# Float-zone purification with simultaneous evaporation

## 1. Model and result

A silicon rod with a uniform phosphorus concentration $C_0$ is zoned once in vacuum. The task is to find the phosphorus concentration $C_s(x)$ in the refrozen rod.

**Geometry.**

- The rod has length $\ell$ and constant cross-section $A_c$.
- The molten zone has constant length $L$, volume $A_cL$ and free surface $A_f$.
- The zone travels at constant speed $v$.
- $x$ is the position of the freezing interface, measured from the head of the rod. The melting interface is at $x+L$.
- At $x=0$ the first zone has just been melted and fills $0$ to $L$.
- The feed lasts until the melting interface reaches the tail, so the result covers $0\le x\le \ell-L$.

**Premises used by both derivations.**

1. Concentrations are atoms per volume. Solid and liquid silicon are given the same density, and the silicon lost by evaporation is left out. Volume melted then equals volume frozen.
2. The zone is fully mixed, with one concentration $C_L$.
3. The freezing solid takes up $C_s=kC_L$ with constant segregation coefficient $k$. Phosphorus does not move in the solid.
4. Phosphorus leaves the free surface with flux $J=EC_L$ (atoms per area and time). The constant $E$ has the dimension of a velocity. No evaporated atom returns.
5. The first zone starts with $C_L(0)=C_0$: no phosphorus is lost before travel begins.

**Evaporation ratio.** Define

$$q=\frac{EA_f}{vA_c},\qquad a=k+q .$$

Both $k$ and $q$ are pure numbers. While the zone advances by $dx$, the solid takes $kC_LA_c\,dx$ atoms and the vacuum takes $EA_fC_L\,dx/v=qC_LA_c\,dx$. So $q$ does for evaporation what $k$ does for freezing.

**Result.**

$$\boxed{\frac{C_s(x)}{C_0}=\frac{k}{k+q}+k\left[1-\frac{1}{k+q}\right]e^{-(k+q)x/L}}$$

For $x\gg L/(k+q)$ the concentration tends to the plateau $C_0\,k/(k+q)$.

## 2. First derivation: balance of the zone

Follow the phosphorus content of the zone, $A_cLC_L$, while the zone advances by $dx=v\,dt$.

| Process | Change in number of atoms |
|---|---|
| melting of feed | $+C_0A_c\,dx$ |
| freezing | $-kC_LA_c\,dx$ |
| evaporation | $-qC_LA_c\,dx$ |

The sum equals $A_cL\,dC_L$. Division by $A_c\,dx$ gives

$$L\frac{dC_L}{dx}=C_0-(k+q)C_L=C_0-aC_L .$$

Multiply by $e^{ax/L}/L$ and collect the terms in $C_L$:

$$\frac{d}{dx}\left(C_Le^{ax/L}\right)=\frac{C_0}{L}e^{ax/L}.$$

Integrate from $0$ to $x$ with $C_L(0)=C_0$:

$$C_L(x)e^{ax/L}-C_0=\frac{C_0}{a}\left(e^{ax/L}-1\right).$$

Solve for the liquid concentration:

$$\frac{C_L(x)}{C_0}=\frac1a+\left(1-\frac1a\right)e^{-ax/L}.$$

The solid frozen at $x$ has $C_s=kC_L$. Multiplication by $k$ gives the boxed result.

**Plateau from the balance.** With $dC_L/dx=0$ the differential equation gives $C_L=C_0/a$ and $C_s=kC_0/a$. The feed then supplies as many atoms as freezing and evaporation together remove.

## 3. Second derivation: fate of single atoms

Now follow one dissolved phosphorus atom. It has two ways out of the zone: into the solid or into the vacuum. No equation for $C_L$ is set up.

**Step 1: chances during a small advance.** Let $N$ atoms be dissolved in the zone. During an advance $\delta$, to first order in $\delta$,

- the mean number frozen is $k\,\dfrac{N}{A_cL}\,A_c\delta=N\,\dfrac{k\delta}{L}$;
- the mean number evaporated is $E\,\dfrac{N}{A_cL}\,A_f\,\dfrac{\delta}{v}=N\,\dfrac{q\delta}{L}$.

In a mixed zone all dissolved atoms are equivalent. Each one therefore freezes with chance $k\delta/L$ and evaporates with chance $q\delta/L$, whatever its time of entry.

**Step 2: survival in the melt.** Divide an advance $u$ into $n$ equal steps. The atom must stay dissolved in each of them:

$$S(u)=\lim_{n\to\infty}\left(1-\frac{au}{nL}\right)^n=e^{-au/L}.$$

**Step 3: atoms present when the interface is at $x$.** They come from two groups.

- The first zone held $C_0A_cL$ atoms. Of these, $C_0A_cL\,S(x)$ are still dissolved.
- While the interface moved from $s$ to $s+ds$, the feed supplied $C_0A_c\,ds$ atoms. Of these, $C_0A_c\,S(x-s)\,ds$ are still dissolved.

**Step 4: atoms frozen between $x$ and $x+dx$.** Each dissolved atom freezes there with chance $k\,dx/L$. The slice has volume $A_c\,dx$, so

$$C_s(x)\,A_c\,dx=\frac{k\,dx}{L}\left[C_0A_cL\,S(x)+C_0A_c\int_0^xS(x-s)\,ds\right].$$

Divide by $C_0A_c\,dx$ and set $u=x-s$:

$$\frac{C_s(x)}{C_0}=k\,e^{-ax/L}+\frac kL\int_0^xe^{-au/L}\,du .$$

The integral is $(L/a)(1-e^{-ax/L})$. Hence

$$\frac{C_s(x)}{C_0}=k\,e^{-ax/L}+\frac ka\left(1-e^{-ax/L}\right)=\frac ka+k\left(1-\frac1a\right)e^{-ax/L},$$

which is the boxed result.

**Plateau from the fates.** The chance that an atom ends in the solid, if the zone travels without end, is

$$\int_0^\infty\frac kL\,e^{-au/L}\,du=\frac{k}{k+q}.$$

The plateau is the feed concentration times this chance. The remaining fraction $q/(k+q)$ goes into the vacuum.

## 4. What each route assumes

Premises 1 to 5 enter both routes. The routes differ in what they add.

**The balance route** treats $C_L$ as a smooth function of $x$.

- It needs the total loss at a given $C_L$, not the history of any atom.
- The loss need not be proportional to $C_L$. A flux with another dependence on $C_L$ changes the last row of the table in Section 2, and the balance still closes. Exercise 2 uses this.
- The integrating factor $e^{ax/L}$ requires a loss linear in $C_L$, with constant $k$, $q$ and $L$.

**The atom route** treats $C_s$ as a mean over many atoms.

- It needs chances per atom that do not depend on how many other atoms are dissolved. This is where the proportionality of $J$ and $C_s$ to $C_L$ enters.
- It needs mixing that erases the memory of the entry time. Otherwise the chances of successive steps could not be multiplied as in Step 2.
- The exponential form of $S$ requires constant $k$, $q$ and $L$.
- The feed need not be uniform. Each supplied slice is counted separately, so $C_0$ under the integral can be replaced by a local feed concentration. Section 5 uses this for repeated passes.

## 5. Consequences

**Limits.**

- At $x=0$ the result gives $C_s=kC_0$ for every $q$. Evaporation has had no time to act on the first solid.
- At $q=0$ it becomes $C_s/C_0=1-(1-k)e^{-kx/L}$. The plateau is then the feed concentration itself.

**Slope.** Differentiation gives

$$\frac{1}{C_0}\frac{dC_s}{dx}=\frac{k(1-k-q)}{L}\,e^{-(k+q)x/L}.$$

The profile rises from the head if $k+q<1$, is flat if $k+q=1$, and falls if $k+q>1$.

**Distance to the plateau.** The relative deviation from the plateau is

$$\frac{C_s(x)}{C_0k/a}-1=(a-1)e^{-ax/L}.$$

For $|1-a|>\varepsilon$ its magnitude drops to $\varepsilon$ at

$$x_\varepsilon=\frac La\ln\frac{|1-a|}{\varepsilon}.$$

**Atom budget.** In each advance $dx$ the ratio of evaporated to frozen atoms is $q/k$. When the interface is at $X$, the atoms melted so far are the sum of those frozen, evaporated and still dissolved:

$$C_0(L+X)=\left(1+\frac qk\right)\int_0^XC_s\,dx+\frac{L\,C_s(X)}{k}.$$

The boxed profile satisfies this identity for every $X$.

**Zone held before travel.** Replace premise 5: the zone stands molten for a time $\tau$ before it moves. Nothing melts or freezes meanwhile, so $A_cL\,dC_L/dt=-EA_fC_L$. Travel starts with $C_L(0)=\beta C_0$, where

$$\beta=\exp\left(-\frac{EA_f\tau}{A_cL}\right).$$

The balance route with this starting value gives

$$\frac{C_s}{C_0}=\frac ka+k\left(\beta-\frac1a\right)e^{-ax/L}.$$

The head falls to $k\beta C_0$. The plateau keeps its value.

**Repeated passes.** Take a semi-infinite rod, zoned repeatedly in the same direction with the same $k$, $q$ and $L$. Let the feed of one pass be a bounded profile $F(y)$ that tends to $F_\infty$ far from the head. Let $\bar F$ be its mean over the first zone. The atom route gives

$$C_s(x)=k\bar F\,e^{-ax/L}+\frac kL\int_0^xF(x-u+L)\,e^{-au/L}\,du .$$

Split the integral at $u=x/2$.

- For $u<x/2$ the argument of $F$ exceeds $x/2+L$, so $F$ tends to $F_\infty$ throughout this part.
- For $u>x/2$ the exponential makes the contribution vanish as $x\to\infty$.

Therefore $C_s\to(k/a)F_\infty$. By induction, $n$ passes leave

$$\frac{C_s}{C_0}\to\left(\frac{k}{k+q}\right)^n .$$

With $q=0$ this is 1 for every $n$: without evaporation, repeated passes do not lower the limit far from the head.

**One slow pass or several fast ones.** Let $k$, $L$, $E$ and $A_f$ be independent of speed. A single pass at speed $v/n$ takes the same travel time per length as $n$ passes at speed $v$. Its evaporation ratio is $nq$. For $n\ge2$ the binomial expansion gives

$$\left(1+\frac qk\right)^n>1+\frac{nq}{k}\quad\Rightarrow\quad\left(\frac{k}{k+q}\right)^n<\frac{k}{k+nq}.$$

The $n$ faster passes leave the lower plateau. If the total $Q=nq$ is held fixed while $n$ grows, the plateau tends to

$$\lim_{n\to\infty}\left(1+\frac{Q}{nk}\right)^{-n}=e^{-Q/k}.$$

Since $\ln(1+z)<z$ for $z>0$, every finite $n$ leaves more than this limit.

## 6. A phosphorus-doped rod

Treat the free surface as the side of a circular cylinder of radius $r$. Then $A_f=2\pi rL$ and $A_c=\pi r^2$, so

$$q=\frac{2EL}{vr}.$$

**Data of the model rod.**

- Rod: length 300 mm, radius 10 mm, feed concentration 10¹⁴ cm⁻³.
- Zone: length 15 mm, speed 0.02 mm/s.
- Assumed segregation coefficient: $k=$ 0.35.
- Assumed evaporation constant: $E=$ 0.001 mm/s.

The values below are those of the model with these two assumed parameters.

**Evaporation ratio and plateau.** The formula gives $q=$ 0.150 and $k+q=$ 0.500. The plateau is 0.700 of the feed, or 7.00 × 10¹³ cm⁻³. Since $k+q<1$, the profile rises from the head.

The relative concentration $C_s/C_0$ after one pass is plotted against $x/L$ for four evaporation ratios $q$, with $k=$ 0.35 held fixed. All profiles start from the same value at the head, and a larger $q$ leads to a lower plateau. The profile rises for the two smaller ratios, is flat at $q=1-k=$ 0.65, and falls for the largest.

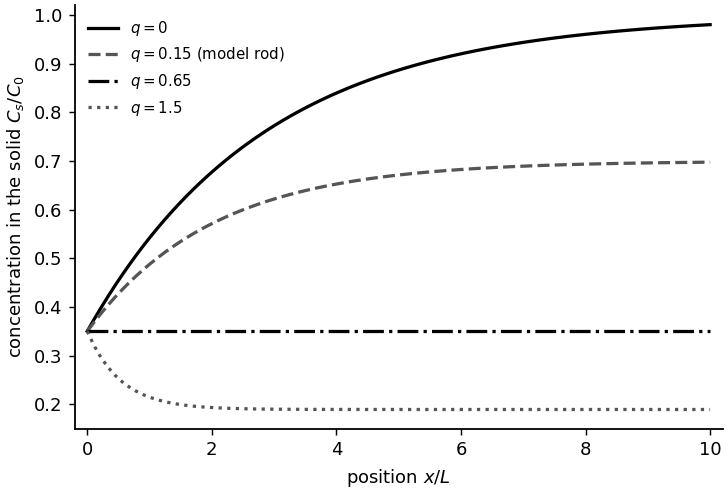

**Profile after one pass.**

| $x/L$ | $x$ (mm) | $C_s/C_0$ | $C_s/C_0$ with $q=0$ |
|---|---|---|---|
| 0 | 0 | 0.350 | 0.350 |
| 1 | 15 | 0.488 | 0.542 |
| 2 | 30 | 0.571 | 0.677 |
| 4 | 60 | 0.653 | 0.840 |
| 8 | 120 | 0.694 | 0.960 |

**Approach to the plateau.** The decay length $L/(k+q)$ is 30 mm. The deviation drops to 1 percent of the plateau at $x=$ 117 mm. This lies inside the range of the result, which ends at $\ell-L=$ 285 mm.

**Where the phosphorus goes.** Integrate the profile from 0 to $X=\ell-L$ and divide by $X$:

$$\frac{\bar C_s}{C_0}=\frac ka+\frac{kL}{aX}\left(1-\frac1a\right)\left(1-e^{-aX/L}\right).$$

The mean is 0.663 of the feed concentration. When the feed ends, the phosphorus of the original rod is divided as follows.

| Place | Fraction of all phosphorus |
|---|---|
| refrozen rod | 0.630 |
| vacuum | 0.270 |
| last molten zone | 0.100 |

The three fractions add up to 1, as the atom budget requires.

**Holding the first zone.** If the zone stands for 600 s before travel, $\beta=e^{-2E\tau/r}=$ 0.887. The concentration at the head falls from 0.350 to 0.310 of the feed.

**Five passes.** On a semi-infinite rod with the same data, five passes leave a plateau of 0.168 of the feed. One pass at a fifth of the speed takes the same travel time per length and leaves 0.318. The limit $e^{-Q/k}$ for the same total $Q=5q$ is 0.117.

## 7. Exercises

**Exercise 1.** Which zone speed leaves a plateau fraction $f$ after one pass, and what is it for $f=1/2$ in the model rod?

*Solution.* From $k/(k+q)=f$ follows $q=k(1-f)/f$. Insert $q=2EL/(vr)$ and solve for the speed:

$$v=\frac{2EL}{rk}\,\frac{f}{1-f}.$$

For $f=1/2$ evaporation and freezing take equal shares, $q=k$. The speed is 0.00857 mm/s.

**Exercise 2.** Let phosphorus leave the melt in pairs, with atom flux $J=E_2C_L^2$. Find the plateau after one pass.

*Solution.* Write $y=C_L/C_0$ and $p=E_2A_fC_0/(vA_c)$. The balance route gives

$$L\frac{dy}{dx}=1-ky-py^2 .$$

The right side is positive below its positive root and negative above it, so $y$ tends to that root:

$$y_\infty=\frac{-k+\sqrt{k^2+4p}}{2p},\qquad\frac{C_s}{C_0}\to ky_\infty .$$

For an assumed $p=$ 0.15 and the same $k$, the plateau is 0.583 of the feed. The fraction now depends on $C_0$ through $p$, while with $J=EC_L$ it does not.